Dear colleague,

You anneal arsenic-implanted germanium at 650 °C, and your question is one of response: if one condition of the anneal or of the dopant–vacancy pair changes, which way does the correlation factor $f$ of arsenic move, and how far? I take four changes, one at a time:

1. The temperature rises to 750 °C.
2. The saddle point for arsenic–vacancy exchange drops by 50 meV.
3. The well of the pair deepens by 100 meV, with all saddle points fixed.
4. Sinks capture every vacancy that leaves arsenic's nearest-neighbour shell.

## The model and its result

Arsenic sits on sites of the diamond lattice and moves by exchange with a vacancy. Vacancies are so dilute that arsenic meets them one at a time, and a new one arrives at each of the four neighbour sites with equal probability. A vacancy next to arsenic exchanges with it at rate $w_2$, or leaves to each of three second-neighbour sites at rate $w_3$.

Let $\mathbf n_j$ be the unit vectors from arsenic to its four neighbours. They satisfy $\sum_j\mathbf n_j=0$ and $\mathbf n_i\cdot\mathbf n_j=-1/3$ for $i\neq j$. Just after an exchange the vacancy sits behind arsenic, at site 1, so the last jump pointed along $-\mathbf n_1$. If the next jump goes to site $j$ with probability $P_j$, the mean cosine between the two jumps is

$$t=-P_1+\tfrac13(P_2+P_3+P_4).$$

The threefold symmetry about the last jump makes the mean next jump equal to $t$ times the last one. Jumps $n$ steps apart therefore have mean cosine $t^n$, and

$$f=1+2\sum_{n=1}^{\infty}t^n=\frac{1+t}{1-t}.$$

Some vacancies that leave site 1 come back to the shell. Let $1-F$ be the mean of $\mathbf n_1\cdot\mathbf n_j$ over their first return sites $j$, with a vacancy that never returns counted as zero. $F$ is then the effective fraction of escapes, the part that erases the memory of direction. The first event at site 1 is either an exchange, which contributes $-1$, or a departure, after which a fraction $1-F$ of the directional memory remains:

$$t=\frac{-w_2+3w_3(1-F)\,t}{w_2+3w_3}\quad\Rightarrow\quad t=-\frac{w_2}{w_2+3Fw_3},$$

$$\boxed{f=\frac{3Fw_3}{2w_2+3Fw_3}}$$

## The value of $F$

I assume that every vacancy jump that starts outside the shell has the same free rate $w_0$, including the jump back into the shell. Let $u(x)$ be the mean of $\mathbf n_1\cdot\mathbf n_j$ at the first arrival in the shell, for a vacancy that starts at $x$. Set $u=\mathbf n_1\cdot\mathbf n_j$ on shell site $j$ and $u=0$ at arsenic. Then $u$ equals the average over its four neighbours everywhere except on the shell. At shell site $j$ it exceeds that average by $c\,\mathbf n_1\cdot\mathbf n_j$, where

$$c=1-\tfrac34(1-F)=\tfrac14(1+3F).$$

Let $G_0$, $G_1$ and $G_2$ be the expected numbers of visits of a free walk to its starting site, to a given first neighbour and to a given second neighbour. They are finite in three dimensions, and $u$ is $c$ times the sum of the visit functions centred on the shell sites, weighted by $\mathbf n_1\cdot\mathbf n_j$. Two shell sites are second neighbours of each other, so $u=1$ at site 1 requires $c\,(G_0-G_2)=1$. The walk obeys

$$G_0=1+G_1,\qquad G_1=\tfrac14(G_0+3G_2),$$

which gives $G_0-G_2=4/3$. Hence $c=3/4$ and $F=2/3$, whatever $w_2$ and $w_3$ are. With $\rho=w_2/w_3$,

$$f=\frac{w_3}{w_2+w_3}=\frac{1}{1+\rho}.$$

For $w_2=w_3$ this is $1/2$, the value for a tracer without binding.

## The starting point

Let both rates have the form $w_i=\nu\,e^{-E_i/k_BT}$ with a common prefactor $\nu$. I assume that the barrier for departure exceeds the barrier for exchange by $\Delta=E_3-E_2=$ 200 meV, independent of temperature. Then $\rho=e^{\Delta/k_BT}$. At 650 °C this gives $\rho=$ 12.4 and $f=$ 0.0749. These numbers, and all that follow from them, belong to the model, not to measured arsenic.

To see what a change does to diffusion, I also use

$$D=\tfrac16d^2\,(4p\,w_2)\,f,\qquad p=c_V\,e^{B/k_BT}.$$

Here $d$ is the bond length, $p$ the probability that a given neighbour site is vacant, $c_V$ the vacancy fraction far from arsenic, and $B$ the binding free energy, positive for attraction. The form of $p$ assumes equilibrium between pairs and free vacancies.

## Prediction by reasoning

**Higher temperature.** Departure has the higher barrier, so it gains more than exchange does. The vacancy undoes fewer jumps, and $f$ rises. Since $f=1/(1+\rho)$, it rises by a smaller factor than that by which $\rho$ falls.

**Lower exchange saddle.** Exchange becomes faster while departure stays as it was. The pair swaps back and forth more often before it loses its orientation, so $f$ falls. Diffusion nevertheless speeds up, because at fixed $p$

$$D\propto w_2f=\frac{w_2w_3}{w_2+w_3}.$$

This grows with $w_2$ but stays below $w_3$. However fast exchange becomes, $D$ can gain no more than the factor $(1+\rho)/\rho$.

**Deeper well.** With the saddle points fixed, both barriers out of the well grow by the same amount. Their difference $\Delta$ is unchanged, and so are the jumps that start outside the shell. Hence $f$ does not move. At fixed $c_V$, $D$ does not move either: the pairs become more numerous by the factor by which each one becomes slower.

**Sinks.** No vacancy returns after departure, so $F$ goes from $2/3$ to 1. Each departure now erases the memory completely, and $f$ rises. The factor is below $3/2$, because $F$ also stands in the denominator.

## Prediction by calculation

**Higher temperature.** At 750 °C, $\rho$ is 9.66, so $f=$ 0.0938. This is 1.25 times the starting value, below the bound of 1.28 set by the fall of $\rho$.

**Lower exchange saddle.** At 650 °C, $w_2$ grows by the factor 1.87. This gives $f=$ 0.0414, or 0.553 times the starting value. The product $w_2f$, and $D$ with it, changes by the factor 1.04, below its ceiling of 1.08.

**Deeper well.** Both $w_2$ and $w_3$ are multiplied by 0.284, and $p$ by 3.52. The first factor cancels in $f$, and the two cancel each other in $D$.

**Sinks.** With $F=1$, $f=3/(2\rho+3)=$ 0.108, which is 1.45 times the starting value.

The barrier difference $\Delta$ is varied in the plot, while the temperature and the fate of departing vacancies are held fixed along each curve. From the starting point at $\Delta=$ 200 meV and 650 °C, lowering the exchange saddle by 50 meV leads down the same curve to the second vertical line, whereas deepening the well leaves the point where it is. Heating to 750 °C or capturing every departing vacancy instead lifts $f$ to another curve at the same $\Delta$, and capture lifts it further.

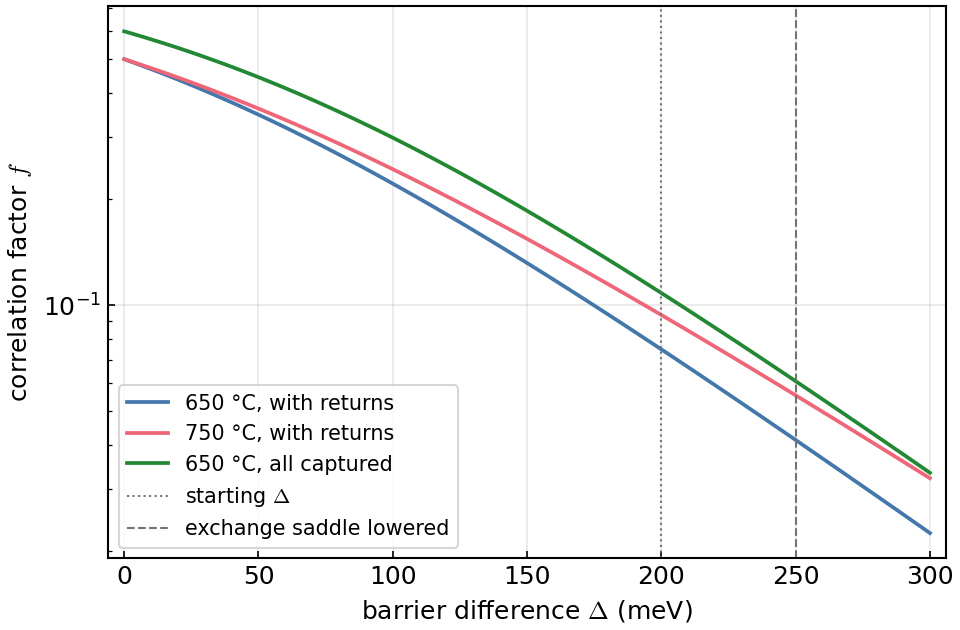

| Change | New $f$ | Ratio to starting $f$ |
|---|---|---|
| Temperature raised to 750 °C | 0.0938 | 1.25 |
| Exchange saddle lowered by 50 meV | 0.0414 | 0.553 |
| Well deepened by 100 meV | 0.0749 | 1 |
| Every departing vacancy captured | 0.108 | 1.45 |

The second change shows why $f$ alone does not give the sign of the response of $D$: there $f$ falls while $D$ rises. In this model the factor $w_2f$ is the rate of two steps in series, exchange and departure, and the slower step, departure, sets its ceiling.